Question: Where do the Judd–Ofelt formula and the f–f selection rules come from?

All states of a 4f^N configuration have the same parity, so I expect no electric dipole transitions between them. How does one get from there to a line strength with three parameters Ω₂, Ω₄, Ω₆? What are the selection rules, and does ΔJ = 0, ±1 mean that a line is magnetic dipole? I would like to see this carried through to the ⁴I₁₃/₂ lifetime of Er³⁺ in silica glass.

Answer

The odd part of the crystal field mixes opposite-parity configurations into the 4f states. Summing over them by closure turns the dipole operator into even tensors of rank 2, 4 and 6, with one parameter for each rank.

1. Premises and conventions

(a) The free-ion states |ψJM⟩ belong to 4f^N. The label ψ allows for spin–orbit mixing of LS terms with the same J.

(b) The even part of the crystal field splits each level into sublevels without mixing different levels. The odd part is treated in first order. It is

V = Σ_i Σ_tp a_tp r_i^t C(t,p)_i, with t odd,

where i runs over the electrons and C(t,p) = √[4π/(2t+1)] Y_tp.

(c) The admixed configurations arise by moving one electron between 4f and an empty or filled shell ν of orbital angular momentum l. The dipole operator requires l = 2 or 4. All states of such a configuration are taken to lie at one energy Δ_ν above both levels of the transition. This is the closure approximation.

(d) The sublevels of the emitting level are equally populated, and all components of the line have one angular frequency ω.

(e) The host is isotropic, transparent and non-magnetic, with a constant refractive index n. The electric field at the ion is the Lorentz local field, (n² + 2)/3 times the macroscopic field. The ion couples to light through its electric and magnetic dipole moments.

Units are SI, angular momenta are in units of ħ, and the spin g factor is 2. I write 3j symbols as (a b c; d e f) and 6j symbols as {a b c; d e f}. Reduced matrix elements are defined by the Wigner–Eckart theorem in the form

⟨JM|T(k,Q)|J′M′⟩ = (−1)^(J−M) (J k J′; −M Q M′) ⟨J‖T(k)‖J′⟩.  (1)

In this convention ⟨l‖C(t)‖l′⟩ = (−1)^l √[(2l+1)(2l′+1)] (l t l′; 0 0 0). The unit tensor u(k) acts on the orbital of one f electron and has ⟨3‖u(k)‖3⟩ = 1. Its sum over the electrons is U(k).

2. Closure

The electric dipole moment is −eD, with components D_q = Σ_i r_i C(1,q)_i. Let P_ν project onto the configuration ν. By (c) the energy denominator comes out of the sum over its states, and a 4f^N state |a⟩ becomes

|a⟩ − Σ_ν P_ν V|a⟩/Δ_ν.

Parity gives ⟨a|D_q|b⟩ = 0. To first order in V, the element between the corrected states is therefore ⟨a|W_q|b⟩, with

W_q = −Σ_ν (D_q P_ν V + V P_ν D_q)/Δ_ν.  (2)

If the shell ν is empty, the right-hand operator in each product lifts one electron into it, and the left-hand operator must bring that electron back. So W_q is a sum over the 4f electrons of the one-electron operator

w_q = −Σ_ν Σ_tp a_tp [R(ν,1) R(ν,t)/Δ_ν] [C(1,q) Π_l C(t,p) + C(t,p) Π_l C(1,q)].  (3)

Here R(ν,t) = ⟨4f|r^t|ν⟩ is a real radial integral, and Π_l projects onto orbital angular momentum l.

If the shell is filled, a 4f electron is first created and then removed. Anticommuting these two operations gives (3) with the opposite sign, plus a constant that cannot connect different levels. I absorb that sign into Δ_ν.

3. Why the ranks are 2, 4 and 6

Couple the ranks 1 and t to a rank k with Clebsch–Gordan coefficients. The standard 6j formula for the reduced element of a tensor product then gives, within the f shell,

C(1,q) Π_l C(t,p) = Σ_k (−1)^k √(2k+1) ⟨1 q t p|k Q⟩ G(k,t,l) u(k,Q),  (4)

where Q = q + p and

G(k,t,l) = {1 t k; 3 3 l} ⟨3‖C(1)‖l⟩⟨l‖C(t)‖3⟩
= −7(2l+1) {1 t k; 3 3 l} (3 1 l; 0 0 0)(l t 3; 0 0 0).

Reversing the two operators interchanges 1 and t. This leaves G unchanged and multiplies the Clebsch–Gordan coefficient by (−1)^(1+t−k), which equals (−1)^k because t is odd. Three facts now restrict k:

• The bracket in (3) carries the factor 1 + (−1)^k, so odd ranks cancel. This step uses the equality of the two energy denominators in (c).

• A tensor acting between two states with l = 3 has k ≤ 6.

• U(0) is proportional to the number of 4f electrons and cannot connect different levels.

Between different levels we are left with

W_q = Σ_k Σ_tp a_tp b_kt ⟨1 q t p|k Q⟩ U(k,Q), k = 2, 4, 6,  (5)

b_kt = −2√(2k+1) Σ_ν G(k,t,l) R(ν,1) R(ν,t)/Δ_ν.

The triangle condition on (1, t, k) requires t = k ± 1.

4. The line strength

Define S_ED as the sum of |⟨a|W_q|b⟩|² over q and over the sublevels of both levels. By (b) the sublevels are unitary combinations of the M states of one level, so the sum can be taken over M and M′ instead.

Equation (1) and the orthogonality of the 3j symbols give

Σ_MM′ ⟨ψJM|U(k,Q)|ψ′J′M′⟩ ⟨ψJM|U(k′,Q′)|ψ′J′M′⟩* = δ_kk′ δ_QQ′ |⟨ψJ‖U(k)‖ψ′J′⟩|²/(2k+1).

Different ranks k thus do not interfere. At fixed q, neither do different p. The remaining sum over q is another 3j orthogonality relation: at fixed p, with Q = q + p,

Σ_q ⟨1 q t p|k Q⟩⟨1 q t′ p|k Q⟩ = δ_tt′ (2k+1)/(2t+1).

The factors 2k + 1 cancel, and the result is the Judd–Ofelt formula:

S_ED = Σ_k Ω_k |⟨ψJ‖U(k)‖ψ′J′⟩|², k = 2, 4, 6,  (6)

Ω_k = Σ_tp |a_tp|² b_kt²/(2t+1).

Each Ω_k is a non-negative area, independent of the pair of levels. The crystal field enters through the Ω_k, and the levels enter through the reduced elements. At a centre of inversion all odd a_tp vanish, and S_ED vanishes with them.

5. Selection rules

By (1), a term of (6) vanishes unless |J − J′| ≤ k ≤ J + J′. Under premises (a) to (c), an electric dipole line therefore obeys these rules:

• |ΔJ| ≤ 6 and J + J′ ≥ 2.

• If J = 0, then k = J′. Only J′ = 2, 4, 6 can occur, and each such line depends on a single Ω_k.

• In pure LS coupling, ΔS = 0 and |ΔL| ≤ 6, because U(k) is an orbital tensor of rank at most 6.

The magnetic moment −μ_B(L + 2S) has even parity and acts within 4f^N without any admixture. Summing its squared elements in the same way gives μ_B² S_MD, with

S_MD = |⟨ψJ‖L + 2S‖ψ′J′⟩|².  (7)

This operator has rank 1, so it allows ΔJ = 0, ±1, with 0 ↔ 0 excluded.

For ⁵D₀ → ⁷F₁ we have J + J′ = 1, so S_ED = 0 and the line is magnetic dipole. Since L + 2S does not connect different LS terms, its strength comes from the spin–orbit mixing in (a). A line with ΔJ = 0, ±1 and J + J′ ≥ 2 can have both kinds of strength.

6. Emission rates

In a quantisation volume v, photons have wave number nω/c and two polarisations. The number of modes per unit angular frequency is then ρ = v n³ω²/(π²c³). The one-photon field amplitudes follow from the zero-point energy ħω/2 of a mode:

E₀² = ħω/(2ε₀n²v), B₀² = n²E₀²/c².

Averaging over directions and polarisations gives a factor 1/3. For a transition dipole d in the macroscopic field, Fermi's golden rule gives

(2π/ħ²)(|d|²/3) E₀² ρ = nω³|d|²/(3πε₀ħc³).

Now insert the squared local-field factor and average over the 2J + 1 initial sublevels, as (d) prescribes. For the magnetic rate, use B₀ in place of the local electric field:

A_ED = n [(n² + 2)/3]² e²ω³ S_ED / [3πε₀ħc³(2J+1)],  (8)

A_MD = n³ μ_B² ω³ S_MD / [3πε₀ħc⁵(2J+1)].  (9)

The cross term between the two amplitudes is odd in the photon direction and cancels in the sum over directions, so the rates add. At fixed ω the magnetic rate scales as n³, because B₀ is independent of n while ρ is proportional to n³.

7. The ⁴I₁₃/₂ lifetime of Er³⁺

Model Er³⁺ in silica as a 4f¹¹ ion in pure LS coupling, with L = 6 and S = 3/2. Assume that J = 13/2 decays by radiation alone, and to the single level J′ = 15/2. The assumed parameters are n = 1.45, a vacuum wavelength λ = 2πc/ω of 1530 nm, and the Ω_k in the table below. The resulting lifetime is that of this model.

Label the states of the ⁴I term by |M_L, M_S⟩. The state |6, 3/2⟩ is a single determinant, with seven spin-up electrons and four spin-down electrons in m = 3, 2, 1, 0. Lowering M_L moves the spin-down electron from m = 0 to m = −1, since the Pauli principle blocks the other moves. This gives |5, 3/2⟩.

Applying J₋ = L₋ + S₋ to |6, 3/2⟩ and normalising gives the M = 13/2 state of the lower level. The orthogonal combination belongs to the upper level:

|J′ = 15/2, M = 13/2⟩ = (2|5, 3/2⟩ + |6, 1/2⟩)/√5,

|J = 13/2, M = 13/2⟩ = (2|6, 1/2⟩ − |5, 3/2⟩)/√5.

For an operator that conserves M_L and M_S, the element between these states is 2/5 times the difference of its expectation values in |6, 1/2⟩ and |5, 3/2⟩.

For L_z + 2S_z that difference is 7 − 8 = −1. Equation (1) then gives

S_MD = (2/5)² / (13/2 1 15/2; −13/2 0 13/2)² = 19.2.

The operator U(k,0) is independent of spin, so it has the same expectation value in |6, 1/2⟩ as in |6, 3/2⟩. The difference comes from the one moved electron and is x₀ − x₋₁, where x_m = (−1)^(3−m) (3 k 3; −m 0 m). Hence

|⟨13/2‖U(k)‖15/2⟩|² = (2/5)² (x₀ − x₋₁)² / (13/2 k 15/2; −13/2 0 13/2)².

k | squared reduced element | assumed Ω_k (cm²) | term of (6) (cm²)
2 | 0.0199 | 4.0 × 10⁻²⁰ | 7.97 × 10⁻²²
4 | 0.117 | 1.5 × 10⁻²⁰ | 1.76 × 10⁻²¹
6 | 1.47 | 8.0 × 10⁻²¹ | 1.18 × 10⁻²⁰

The sum is S_ED = 1.44 × 10⁻²⁰ cm², of which the k = 6 term supplies 82%. With 2J + 1 = 14, equations (8) and (9) give

A_ED = 56.2 s⁻¹, A_MD = 31.5 s⁻¹.

This ΔJ = 1 line is therefore of mixed character in the model, with 36% of the photons emitted through the magnetic dipole. The radiative lifetime is

τ = 1/(A_ED + A_MD) = 11.4 ms.

Adding the rates (8) and (9) gives a lifetime shorter than that of either channel alone, as the plot of τ, 1/A_ED and 1/A_MD against Ω₆ shows for fixed n = 1.45, λ = 1530 nm and the tabulated Ω₂ and Ω₄. The magnetic rate does not depend on the Ω_k, while the electric rate grows with Ω₆ and overtakes it at Ω₆ = 3.7 × 10⁻²¹ cm², below the assumed 8.0 × 10⁻²¹ cm². The same ΔJ = 1 line can thus be mainly magnetic or mainly electric dipole, depending on the strength of the odd crystal field.

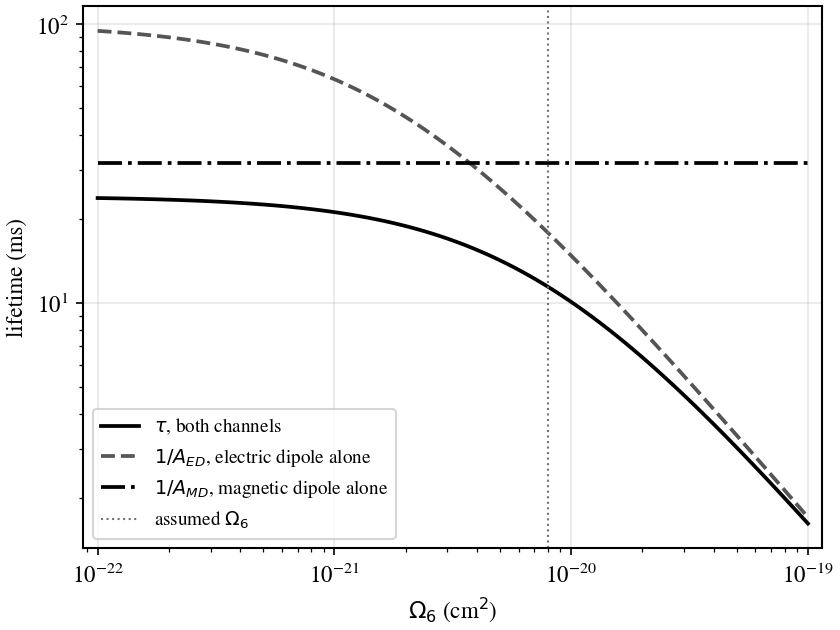

